When light is switched off, a semiconductor wafer is left with extra charge carriers. Many of them diffuse to the two faces and are lost there. Three quantities set the pace: the thickness $W$, the diffusivity $D$, and the surface recombination velocity $S$, which is larger the more readily a face removes carriers. The surface decay time $\tau_s$ is the time in which the number of carriers finally falls by a factor of e, if the faces are the only place of loss.

Two simpler times compete inside this one. Diffusion across the wafer takes a time of order $W^2/D$; removal at the faces takes a time of order $W/S$. Their ratio is a pure number:

$$\frac{W^2/D}{W/S}=\frac{SW}{D}.$$

No other independent pure number can be built from $S$, $W$ and $D$. So if $\tau_s$ is measured in units of $W^2/D$, it can depend on $SW/D$ alone.

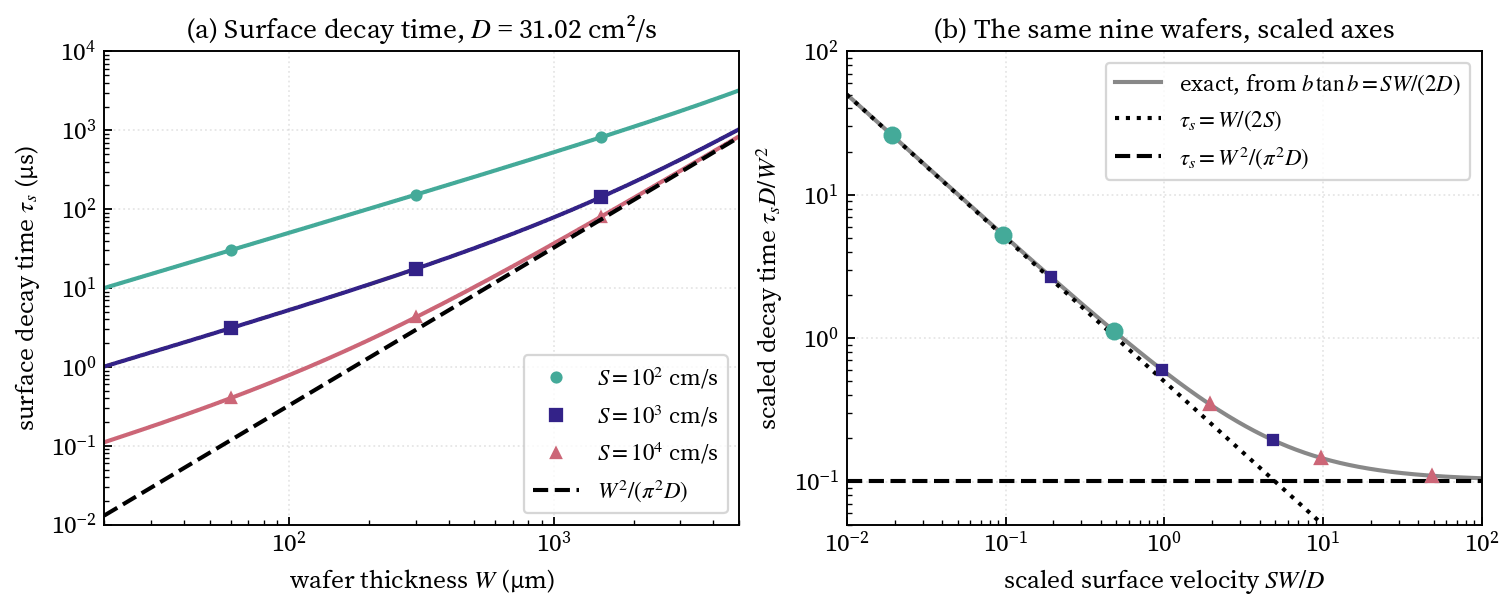

Panel (a) shows nine wafers, calculated from a diffusion model with two equal faces. They lie on three curves, one for each $S$. In panel (b) the same nine share a single grey curve, and their colours interleave: a thick wafer with good faces can sit beside a thin one with poorer faces.

The shape of the curve tells you which step is slow. On the left it follows the dotted line, where carriers wait to be removed and $\tau_s=W/(2S)$. On the right it levels out towards the dashed line. There the journey to the faces takes most of the time, and $S$ hardly matters.

All nine wafers have the same $D$, but the argument from units did not require that. The grey curve therefore serves for other materials too.

**Use it.** A wafer has $D=10$ cm²/s, $W=0.10$ cm and untreated faces with $S=10^4$ cm/s. Then $SW/D=100$, at the right-hand edge of panel (b). The unit of time is

$$\frac{W^2}{D}=\frac{(0.10\ \text{cm})^2}{10\ \text{cm}^2/\text{s}}=1.0\ \text{ms},$$

so for this wafer the vertical axis reads directly in milliseconds.

Each of three successive surface treatments reduces $S$ tenfold, which moves the wafer one decade to the left along the grey curve.

1. The first treatment lengthens $\tau_s$ by only about 40%. Which step is still the slow one?
2. Read $\tau_s$ after the second treatment. By what factor has it grown since the first?
3. Read $\tau_s$ after the third, and check your reading with $W/(2S)$.

Three equal improvements of the surface multiply $\tau_s$ by very unequal factors. The wafer's position on the grey curve tells you, before any treatment begins, how much the next one will lengthen $\tau_s$.